STRONG-COLLISION FALL-OFF LIES BELOW THE LINDEMANN CURVE
Problems with full solutions

Conventions. A reactant molecule has internal energy E. The normalised equilibrium distribution at temperature T is f(E), and ⟨X⟩ = ∫ X(E) f(E) dE runs over all energies. The dissociation rate k(E) is zero up to a threshold E₀ and positive above it. The fraction above threshold is F = ∫ f(E) dE over E > E₀, with 0 < F ≤ 1. The mean k_inf = ⟨k⟩ is finite. Collisions occur at a rate w > 0 per molecule, the same for all energies. A collision is strong: it gives the molecule a new energy drawn from f(E), whatever energy it had before. All of k, w, k_inf, k_low, k_L and k_sc are first-order rate constants in s⁻¹.

PROBLEM 1. The strong-collision rate

The reactant concentration N is held constant by a supply of molecules with energies below threshold. Dissociation is irreversible.
(a) Find the stationary population n(E) above threshold and the rate constant k_sc.
(b) Find the limits of k_sc for large w and of k_sc/w for small w.

Solution.
(a) Collisions bring molecules to energy E at the rate w N f(E) and remove them at the rate w n(E). Dissociation removes them at the rate k(E) n(E). The supply adds nothing above threshold, so a stationary population obeys

   w N f(E) = [w + k(E)] n(E),   hence   n(E) = N f(E) w/(w + k(E)).

The loss per unit volume is ∫ k(E) n(E) dE. Division by N gives

   k_sc = w ⟨k/(k + w)⟩.

Energies below threshold contribute zero, because k vanishes there.

(b) The integrand wk/(k + w) is at most k and tends to k as w → ∞. Since ⟨k⟩ is finite, dominated convergence gives k_sc → k_inf.

For small w, the ratio k/(k + w) is at most 1. As w → 0 it tends to 1 above threshold and stays 0 below it. Dominated convergence now gives k_sc/w → F. The low-pressure line is therefore

   k_low = wF.

PROBLEM 2. The Lindemann curve

(a) Let k(E) have one value κ at all energies above threshold. Express k_sc through k_inf and k_low.
(b) For a general k(E), define the Lindemann curve by k_L = k_inf k_low/(k_inf + k_low). Write it in terms of F, w and the mean rate above threshold.

Solution.
(a) With a single value κ, k_inf = Fκ and k_sc = Fwκ/(κ + w). Multiply numerator and denominator by F:

   k_sc = (Fκ)(Fw)/(Fκ + Fw) = k_inf k_low/(k_inf + k_low).

(b) Let ⟨X⟩* = (1/F) ∫ X(E) f(E) dE over E > E₀ denote the mean over energised molecules. Define κ = ⟨k⟩* = k_inf/F. Insert k_inf = Fκ and k_low = Fw:

   k_L = F wκ/(κ + w).

The strong-collision rate in the same notation is

   k_sc = F ⟨wk/(k + w)⟩*.

The two expressions differ in the order of two operations: k_L applies the function g(k) = wk/(k + w) to the mean rate, while k_sc takes the mean of the function.

PROBLEM 3. A tangent identity

For g(k) = wk/(k + w), k ≥ 0 and κ > 0, find the height of the tangent at κ above the curve at k, in closed form.

Solution.
Write g(k) = w − w²/(k + w). Its slope is g′(k) = w²/(k + w)². The height is

   h = g(κ) + g′(κ)(k − κ) − g(k)
     = w²/(k + w) − w²/(κ + w) + w²(k − κ)/(κ + w)².

The first two terms combine to −w²(k − κ)/[(k + w)(κ + w)]. Therefore

   h = w²(k − κ) [1/(κ + w)² − 1/((k + w)(κ + w))]
     = w²(k − κ) [(k + w) − (κ + w)]/[(k + w)(κ + w)²]
     = w²(k − κ)²/[(k + w)(κ + w)²].

Every factor is non-negative, so h ≥ 0, and h = 0 requires k = κ.

PROBLEM 4. The inequality and its gap

(a) Prove k_sc ≤ k_L and give the difference as an average.
(b) State when equality holds.
(c) A candidate averages over the whole distribution f, not over the energised part, and obtains k_sc ≤ w k_inf/(k_inf + w). Show that this bound is correct but no stronger than the one in (a).

Solution.
(a) Take κ = ⟨k⟩* in Problem 3 and average h over the energised molecules. The linear term vanishes because ⟨k − κ⟩* = 0. What remains is

   g(κ) − ⟨g(k)⟩* = [w²/(κ + w)²] ⟨(k − κ)²/(k + w)⟩*.

Multiplication by F and the two expressions of Problem 2(b) give

   k_L − k_sc = F [w²/(κ + w)²] ⟨(k − κ)²/(k + w)⟩* ≥ 0.

Hence

   w ⟨k/(k + w)⟩ ≤ k_inf k_low/(k_inf + k_low),   k_low = wF.

The proof used a constant w, strong collisions, a finite k_inf and a non-negative k(E). It did not use the shape of k(E) or of f(E).

(b) The average of a non-negative quantity vanishes when that quantity is zero except on a set of zero probability. Equality therefore holds if and only if k(E) = κ for almost all energised molecules. This is the case of Problem 2(a).

(c) The tangent at k_inf, averaged over all energies, gives ⟨g(k)⟩ ≤ g(k_inf), which is the candidate's bound. Now compare

   k_L = w k_inf/(k_inf/F + w)   with   w k_inf/(k_inf + w).

Since F ≤ 1, the first denominator is at least as large as the second. So k_L is the lower, and hence the tighter, of the two bounds. The zero rates below threshold must be separated off before the mean is taken if the Lindemann curve is to appear.

PROBLEM 5. Two groups of energised molecules

Half of the energised molecules dissociate at rate a and half at rate b, with 0 < a < b.
(a) Find k_L − k_sc.
(b) Find the collision rate at which the relative shortfall δ = (k_L − k_sc)/k_L is largest, and the largest value.

Solution.
(a) Here κ = (a + b)/2, and both groups have (k − κ)² = d² with d = (b − a)/2. The average in Problem 4 is

   ⟨(k − κ)²/(k + w)⟩* = (d²/2) [1/(a + w) + 1/(b + w)]
                      = d²(κ + w)/[(a + w)(b + w)].

Therefore

   k_L − k_sc = F w² d²/[(κ + w)(a + w)(b + w)].

(b) Division by k_L = Fwκ/(κ + w) gives

   δ = (d²/κ) · w/[(a + w)(b + w)] = (d²/κ)/(w + ab/w + a + b).

The sum w + ab/w is smallest at w = √(ab), where it equals 2√(ab). The denominator is then (√a + √b)². Since d² = (√b − √a)²(√b + √a)²/4,

   δ_max = (√b − √a)²/[2(a + b)] = 1/2 − √(ab)/(a + b).

For b = 9a the maximum lies at w = 3a and equals 1/5. For two equal groups δ stays below 1/2. At both ends, w → 0 and w → ∞, δ tends to zero.

PROBLEM 6. Classical oscillators

The molecule is modelled as s classical oscillators, where s is a positive integer. With x = E/(k_B T) and x₀ = E₀/(k_B T), the distribution in x is x^(s−1) e^(−x)/(s − 1)!. Above threshold the rate is k(E) = A(1 − E₀/E)^(s−1).
(a) Find k_inf, F and κ.
(b) Reduce k_sc/k_inf to one integral and give k_L/k_inf.

Solution.
(a) Above threshold put x = x₀ + z with z > 0. Then (1 − x₀/x)^(s−1) x^(s−1) = z^(s−1), and

   k_inf = A e^(−x₀) ∫₀^∞ z^(s−1) e^(−z) dz/(s − 1)! = A e^(−x₀).

For F, expand (x₀ + z)^(s−1) by the binomial theorem. The term in x₀^j carries the factor

   [(s − 1)!/(j!(s − 1 − j)!)] · (s − 1 − j)!/(s − 1)! = 1/j!.

Therefore

   F = e^(−x₀) S,   S = Σ x₀^j/j!  (j = 0 to s − 1),   κ = k_inf/F = A/S.

(b) Write wk/(k + w) = k/(1 + k/w) and use the product of k and the distribution from part (a):

   k_sc/k_inf = [1/(s − 1)!] ∫₀^∞ z^(s−1) e^(−z) dz / {1 + (A/w)[z/(z + x₀)]^(s−1)}.

The Lindemann curve is

   k_L/k_inf = 1/(1 + κ/w).

For s > 1 the rate k varies with energy, so Problem 4(b) gives k_sc < k_L at every w > 0.

PROBLEM 7. WF₆ bond fission in hot N₂

Consider WF₆ → WF₅ + F in N₂ at 1800 K. The N₂ pressures are 100, 1000 and 10000 Pa, and the WF₆ partial pressure is 1 Pa. Both gases are ideal. The model counts collisions of WF₆ with N₂ alone and takes each as strong. WF₆ is supplied as in Problem 1.

The atomic masses are 183.84 amu for W, 18.998 amu for F and 14.007 amu for N. The model parameters are assumed: threshold E₀ = 5 eV, prefactor A = 10¹⁵ s⁻¹, s = 8 effective oscillators and collision diameter d_c = 0.5 nm.

(a) Calculate κ, k_inf and w.
(b) Compare k_sc with k_L at the three pressures.
(c) Check the difference at 1000 Pa with the gap formula.
(d) Find the F-atom production rate at 1000 Pa from both curves.
(e) At what pressure does the Lindemann curve reach k_inf/2, and what does the strong-collision model give there?

Solution.
(a) The reduced threshold is x₀ = E₀/(k_B T) = 32.2. The sum of Problem 6 is S = 9.07 × 10⁶, so that

   κ = A/S = 1.10 × 10⁸ s⁻¹,
   k_inf = A e^(−x₀) = 10.0 s⁻¹.

The mass of WF₆ is M = 298 amu, and that of N₂ is twice the mass of N. Their reduced mass is μ = 25.6 amu. With the N₂ number density p/(k_B T), cross-section πd_c² and mean relative speed √(8k_B T/(πμ)), kinetic theory gives

   w = [p/(k_B T)] πd_c² √(8k_B T/(πμ)).

The values for the three pressures stand in the table below.

(b) The low-pressure line is k_low = wF with F = e^(−x₀) S = 9.09 × 10⁻⁸. The integral of Problem 6(b) gives k_sc. The last column is δ = (k_L − k_sc)/k_L.

   p (Pa) | w (s⁻¹) | k_low (s⁻¹) | k_L (s⁻¹) | k_sc (s⁻¹) | δ (%)
   100 | 3.86 × 10⁶ | 0.350 | 0.339 | 0.0652 | 80.7
   1000 | 3.86 × 10⁷ | 3.50 | 2.60 | 0.336 | 87.1
   10000 | 3.86 × 10⁸ | 35.0 | 7.79 | 1.34 | 82.9

In each row k_sc lies below k_L, as Problem 4 requires.

(c) In the variable z of Problem 6, the gap formula becomes

   k_L − k_sc = (k_inf/A) [w²/(κ + w)²] [1/(s − 1)!] ∫₀^∞ (z + x₀)^(s−1) e^(−z) (k − κ)²/(k + w) dz.

At 1000 Pa the right-hand side is 2.26 s⁻¹. Subtraction of the two tabulated rates before rounding gives 2.26 s⁻¹, in agreement.

(d) The WF₆ number density is N = p_W/(k_B T) = 4.02 × 10¹³ cm⁻³, where p_W is its partial pressure. Each fission releases one F atom, so the production rate per unit volume is N times the rate constant:

   strong collisions: 1.35 × 10¹³ cm⁻³ s⁻¹,
   Lindemann curve: 1.04 × 10¹⁴ cm⁻³ s⁻¹.

The Lindemann value exceeds the strong-collision value by a factor of 7.73.

(e) The Lindemann curve reaches k_inf/2 at w = κ. Since w is proportional to p at fixed temperature, this occurs at p = 2860 Pa. The strong-collision integral with w = κ gives k_sc/k_inf = 0.0653, which is less than 1/2. The integrand in Problem 6(b) increases with w, and so does k_sc. The strong-collision model therefore needs a higher N₂ pressure to reach k_inf/2.

The plot below shows k_L and k_sc against the N₂ pressure at 1800 K, with E₀ = 5 eV, A = 10¹⁵ s⁻¹, s = 8 and d_c = 0.5 nm held fixed. The strong-collision curve stays below the Lindemann curve throughout, bends over more gradually and crosses k_inf/2 at a far higher pressure.

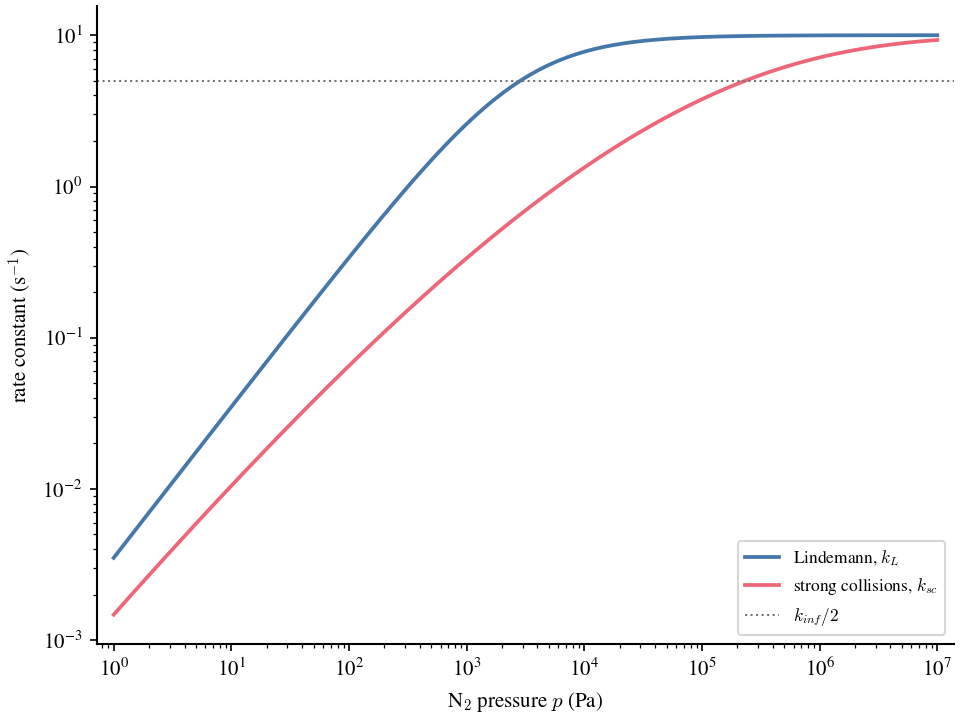

These numbers belong to the oscillator model with the assumed parameters. The ordering k_sc ≤ k_L follows for any other k(E) under the premises of Problem 4.